## Premises and conventions

Consider a neutral Fermi liquid with two equally populated spin states, in its normal state at zero temperature. The following premises hold throughout.

1. Pairing is excluded, and the equilibrium occupation $n^0(\varepsilon)$ is a step at the Fermi energy $\varepsilon_F$, so that $\partial n^0/\partial\varepsilon=-\delta(\varepsilon-\varepsilon_F)$.
2. The disturbance is the same for both spin states, is weak, and has a wave number $q\ll k_F$ and a frequency $|\omega|\ll\varepsilon_F/\hbar$.
3. Collisions between quasiparticles are left out of the kinetic equation.
4. Of the spin-symmetric Landau parameters, $F_0$ alone is nonzero, and it does not depend on $q$.

Fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. Hence $\operatorname{Im}\omega>0$ means growth and $\operatorname{Im}\omega<0$ means decay. The density of states at the Fermi energy, per volume and for both spins together, is $N_0$. Near the Fermi surface a sum over states becomes

$$
\frac1V\sum_{\mathbf p\sigma}\;\to\; N_0\int d\varepsilon\,\langle\cdots\rangle,\qquad
\langle\cdots\rangle=\frac12\int_{-1}^{1}dc\,(\cdots),
$$

where $c=\cos\theta$, $\theta$ is the angle between $\mathbf p$ and $\mathbf q$, and the integrand does not depend on the azimuth. The dimensionless frequency is $s=\omega/(qv_F)$, with $v_F$ the Fermi velocity.

## Density response from the kinetic equation

Let an external potential energy $U$ act on each particle. A density change $\delta\rho$ shifts the quasiparticle energy as well, so the total shift is

$$
\delta\varepsilon=U+\frac{F_0}{N_0}\,\delta\rho .
$$

Without collisions, the occupation $n_{\mathbf p}(\mathbf r,t)$ obeys

$$
\frac{\partial n_{\mathbf p}}{\partial t}+\nabla_{\mathbf p}\varepsilon_{\mathbf p}\cdot\nabla_{\mathbf r}n_{\mathbf p}-\nabla_{\mathbf r}\varepsilon_{\mathbf p}\cdot\nabla_{\mathbf p}n_{\mathbf p}=0 .
$$

Write $n_{\mathbf p}=n^0+\delta n_{\mathbf p}$ and keep first-order terms. Since $\nabla_{\mathbf p}n^0=\mathbf v\,\partial n^0/\partial\varepsilon$,

$$
\frac{\partial\,\delta n_{\mathbf p}}{\partial t}+\mathbf v\cdot\nabla\delta n_{\mathbf p}-\frac{\partial n^0}{\partial\varepsilon}\,\mathbf v\cdot\nabla\delta\varepsilon=0 .
$$

For a plane wave this reads

$$
(\omega-\mathbf q\cdot\mathbf v)\,\delta n_{\mathbf p}=-\,\mathbf q\cdot\mathbf v\,\frac{\partial n^0}{\partial\varepsilon}\,\delta\varepsilon .
$$

At the Fermi surface $\mathbf q\cdot\mathbf v=qv_Fc$. With premise 1,

$$
\delta n_{\mathbf p}=\delta(\varepsilon-\varepsilon_F)\,\frac{c}{s-c}\,\delta\varepsilon .
$$

Summing over states gives

$$
\delta\rho=-N_0\,g(s)\,\delta\varepsilon,\qquad g(s)=\left\langle\frac{c}{c-s}\right\rangle .
$$

Insert $\delta\varepsilon$ and solve for $\delta\rho=\chi U$:

$$
\chi(s)=-\frac{N_0\,g(s)}{1+F_0\,g(s)} .
$$

The collective modes are the poles of $\chi$, that is, the solutions of

$$
1+F_0\,g(s)=0 .
$$

## The angular function and its continuation

A causal response is defined first for $\operatorname{Im}s>0$, where the angular integral has no singularity. Since $c/(c-s)=1+s/(c-s)$,

$$
g(s)=1+\frac s2\int_{-1}^{1}\frac{dc}{c-s}
=1+\frac s2\left[\ln(1-s)-\ln(-1-s)\right].
$$

The logarithms are principal. The path $c-s$ stays in the lower half-plane and does not cross their cut. The argument of $1+s$ lies between $0$ and $\pi$, so that of $-1-s$ is smaller by $\pi$, and $\ln(-1-s)=\ln(1+s)-i\pi$. With $\operatorname{artanh}s=\tfrac12[\ln(1+s)-\ln(1-s)]$,

$$
g(s)=1+\frac{i\pi s}{2}-s\,\operatorname{artanh}s .
$$

This expression is analytic in the whole plane cut along the real axis at $|s|\ge1$. It therefore continues $g$ from the upper half-plane through the segment $-1<s<1$ into the lower half-plane. As $\operatorname{artanh}s=s+O(s^3)$,

$$
g(s)=1+\frac{i\pi s}{2}-s^2+O(s^4).
$$

## Landau damping

On the segment $-1<s<1$, $\operatorname{artanh}s$ is real, and

$$
\operatorname{Im}g=\frac{\pi s}{2}.
$$

This term comes from quasiparticles with $c=s$, whose velocity along $\mathbf q$ equals the phase velocity $\omega/q$.

To see that it means absorption, apply the real potential $U_0\cos\phi$ with $\phi=\mathbf q\cdot\mathbf r-\omega t$. The density change is $U_0(\operatorname{Re}\chi\cos\phi-\operatorname{Im}\chi\sin\phi)$, and the potential changes at the rate $\omega U_0\sin\phi$. The absorbed power per volume is the mean of their product:

$$
P=-\frac{\omega U_0^2}{2}\operatorname{Im}\chi .
$$

For real $F_0$, $\operatorname{Im}[g/(1+F_0g)]=\operatorname{Im}g/|1+F_0g|^2$. Therefore

$$
P=\frac{\omega U_0^2N_0}{2}\,\frac{\pi s/2}{|1+F_0g(s)|^2},\qquad |s|<1 .
$$

Because $\omega$ and $s$ have the same sign, $P>0$ for $s\neq0$. Energy passes from the wave to the quasiparticles although no collisions are present.

An attractive liquid, $F_0<0$, has no undamped wave outside this segment either. Averaging the integrand over $c$ and $-c$ gives

$$
g(s)=\left\langle\frac{c^2}{c^2-s^2}\right\rangle .
$$

For real $|s|>1$ this is negative, hence $1+F_0g>1$ and the mode condition has no solution.

## The overdamped mode near $F_0=-1$

Let $-1<F_0<0$ and $1+F_0\ll1$. To first order in $s$, the mode condition is

$$
1+F_0+\frac{i\pi F_0}{2}s=0 .
$$

Since $F_0=-|F_0|$, its solution is

$$
\boxed{\,s=-\,i\,\frac{2}{\pi}\,\frac{1+F_0}{|F_0|}\,}
$$

The root is small, as the expansion requires, because $1+F_0$ is small. It has no real part, so its contribution to the density decays without oscillation.

The same scale appears in the absorption at real frequency. Keeping $g$ to first order in $s$,

$$
-\frac{\operatorname{Im}\chi}{N_0}=\frac{\pi s/2}{(1+F_0)^2+(\pi F_0s/2)^2}.
$$

Setting the derivative with respect to $s$ to zero gives $\pi |F_0|s/2=1+F_0$ for $s>0$. The maximum thus lies at $s=(2/\pi)(1+F_0)/|F_0|$, the magnitude of the pole, and its height is $1/[2|F_0|(1+F_0)]$. As $F_0\to-1$ from above, the peak moves to zero frequency and its height diverges.

## One equation for decay and growth

The restriction to small $s$ can now be removed. Put $s=iy$ with real $y$. Since $\operatorname{artanh}(iy)=i\arctan y$,

$$
g(iy)=1-H(y),\qquad H(y)=y\left(\frac\pi2-\arctan y\right).
$$

The mode condition $g=-1/F_0$ becomes

$$
H(y)=1+\frac1{F_0}.
$$

The derivatives of $H$ are

$$
H'(y)=\frac\pi2-\arctan y-\frac{y}{1+y^2},\qquad
H''(y)=-\frac{2}{(1+y^2)^2}.
$$

Thus $H'$ decreases everywhere, and it tends to zero as $y\to\infty$. It follows that $H'>0$ at every finite $y$. The function $H$ rises from $-\infty$ through $H(0)=0$ towards $1$. For every $F_0<0$ there is therefore one root on the imaginary axis, and its sign is that of $1+1/F_0$.

**Decay, $-1<F_0<0$.** Here $y=-\Gamma$ with $\Gamma>0$, and

$$
\Gamma\left(\frac\pi2+\arctan\Gamma\right)=\frac{1+F_0}{|F_0|}.
$$

**Growth, $F_0<-1$.** Here $y=\gamma>0$. With $\pi/2-\arctan\gamma=\arctan(1/\gamma)$,

$$
\boxed{\,\gamma\arctan\frac1\gamma=1+\frac1{F_0}\,}
$$

The disturbance grows as $e^{qv_F\gamma t}$. At fixed $F_0$ the rate is proportional to $q$, within the premise $q\ll k_F$.

No other growing mode exists. For $\operatorname{Im}s>0$, the symmetrised form of $g$ gives

$$
\operatorname{Im}g=\operatorname{Im}(s^2)\left\langle\frac{c^2}{|c^2-s^2|^2}\right\rangle .
$$

A mode needs real $g=-1/F_0$, hence $\operatorname{Im}(s^2)=2\operatorname{Re}s\operatorname{Im}s=0$ and $\operatorname{Re}s=0$. On the positive imaginary axis $0<H<1$, so a root requires $0<1+1/F_0<1$, which is the condition $F_0<-1$.

### Limits

Near the threshold, set $x=1+1/F_0$. The expansion $H(y)=\pi y/2-y^2+O(y^4)$ is inverted by inserting the leading result $y=2x/\pi$ into the quadratic term:

$$
y=\frac{2}{\pi}x+\frac{8}{\pi^3}x^2+O(x^3).
$$

The linear term reproduces the boxed pole on the stable side and continues it to growth on the unstable side. Since $H''<0$, the curve lies below its tangent at the origin, $H(y)<\pi y/2$ for $y\ne0$, and so $y>2x/\pi$. The linear formula therefore overestimates the decay rate and underestimates the growth rate.

The full root of $H(y)=1+1/F_0$ is compared with the linear formula $y=(2/\pi)(1+1/F_0)$ as $F_0$ varies, with rates in units of $qv_F$. The two curves touch at the threshold $F_0=-1$, where decay ($y<0$) gives way to growth ($y>0$). Away from it they separate, and the full root lies above the linear one on both sides.

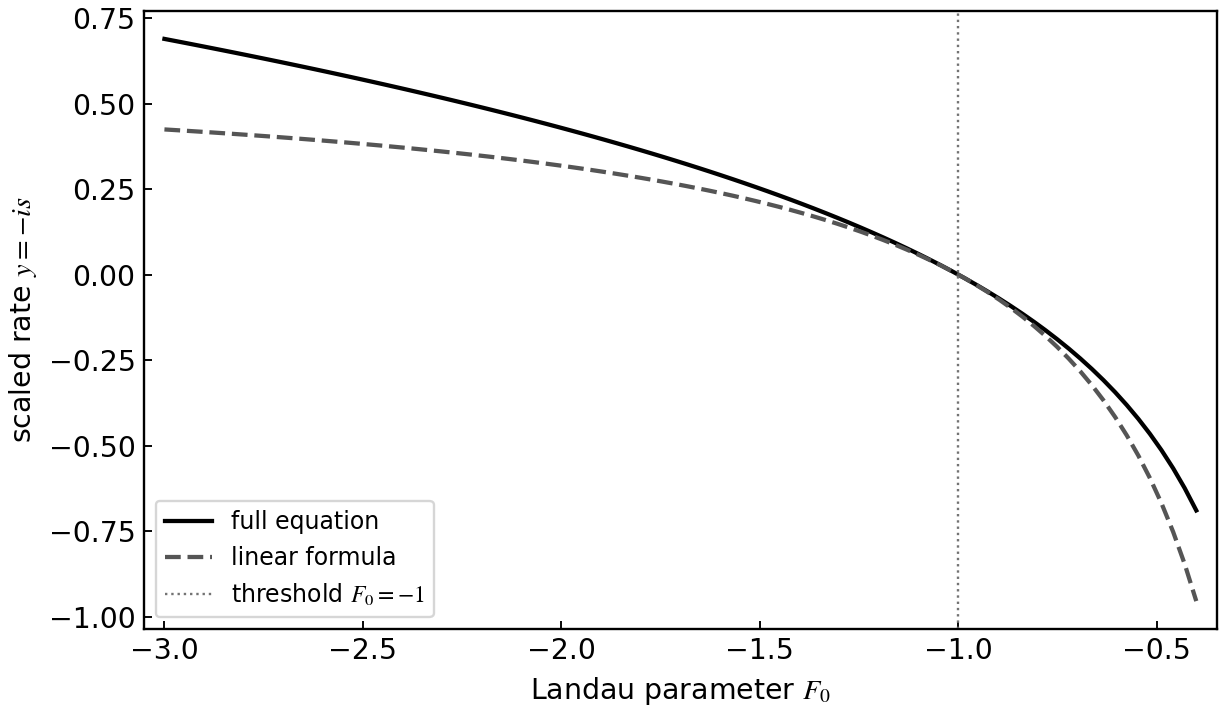

For $|F_0|\gg1$ with $F_0<0$, the root is large. Then $\gamma\arctan(1/\gamma)=1-1/(3\gamma^2)+O(\gamma^{-4})$, and the growth condition gives $\gamma\simeq\sqrt{|F_0|/3}$.

## What the two roots mean

The growing root is an eigenmode of the kinetic equation. Its occupation is proportional to $\delta(\varepsilon-\varepsilon_F)\,c/(i\gamma-c)$, which is regular in angle and satisfies the equation with $U=0$.

The decaying root has a different status. At $s=-i\Gamma$ the original angular integral, without continuation, equals $1-\Gamma\arctan(1/\Gamma)$ and lies between 0 and 1. For $-1<F_0<0$ it cannot satisfy $1+F_0g=0$. The root is a pole of the continued response and contributes to the density, which is an average over angles.

Its contribution can be found from an impulse $U=J\,\delta(t)e^{i\mathbf q\cdot\mathbf r}$. For $t>0$ the amplitude of the density is

$$
\delta\rho(t)=J\int\frac{d\omega}{2\pi}\,\chi(\omega)e^{-i\omega t},
$$

with the contour above all singularities. Lower the part of the contour between $s=-1$ and $s=1$ past the pole at $s=iy$. This adds $-i$ times the residue in $\omega$. From $g'(iy)=iH'(y)$ and $g(iy)=-1/F_0$, the residue of $\chi$ in $s$ is $-iN_0/[F_0^2H'(y)]$. The pole term is therefore

$$
\delta\rho_{\rm pole}(t)=-\frac{N_0J\,qv_F}{F_0^2H'(y)}\,e^{qv_Fyt}.
$$

It decays for $y=-\Gamma$ and grows for $y=\gamma$. The rest of the contour gives the remaining part of the response.

## The static criterion

The threshold also follows from energy. Shift the Fermi surface uniformly and isotropically by an energy $u$, so that $\delta\rho=N_0u$. The change of $E-\varepsilon_FN$ per volume, with $E$ the energy and $N$ the particle number, is

$$
\int_0^uN_0\,\epsilon\,d\epsilon+\frac{F_0}{2N_0}(N_0u)^2
=\frac{N_0u^2}{2}(1+F_0),
$$

where $\epsilon$ is measured from $\varepsilon_F$. For $F_0<-1$ the shift lowers this quantity. The Pomeranchuk criterion for density changes and the onset of the growing mode coincide.

## Illustration: an attractive $^6$Li gas

Take a model gas of $^6$Li atoms, of mass 6.015 amu, equally divided between two internal states that play the role of spin. The total density is 10¹² cm$^{-3}$, and a density wave of wavelength 50 µm is imposed. The gas is taken to satisfy the four premises. Since $F_1=0$, Galilean invariance, $m^*/m=1+F_1/3$, gives an effective mass equal to the atomic mass. Then

$$
k_F=(3\pi^2n)^{1/3},\qquad v_F=\frac{\hbar k_F}{m},\qquad q=\frac{2\pi}{\lambda}.
$$

The results are $v_F=$ 3.27 cm/s, $q/k_F=$ 0.0406 and $qv_F=$ 4100 s$^{-1}$.

Two values of the attraction are assumed, one on each side of the threshold: $F_0=$ −0.9 and $F_0=$ −1.1. The full roots follow from $H(y)=1+1/F_0$, and the time for a change by a factor $e$ is $1/(qv_F|y|)$.

| Quantity | Stable side | Unstable side |
|---|---:|---:|
| Assumed $F_0$ | −0.9 | −1.1 |
| Behaviour of the pole term | decay | growth |
| $\lvert y\rvert$, linear formula | 0.0707 | 0.0579 |
| $\lvert y\rvert$, full equation | 0.0678 | 0.0602 |
| Rate $qv_F\lvert y\rvert$ (s$^{-1}$) | 278 | 247 |
| Time for a factor $e$ (s) | 0.00359 | 0.00405 |

The full decay rate is below its linear estimate and the full growth rate is above it, as the concavity of $H$ requires. These rates belong to the model with the assumed values of $F_0$.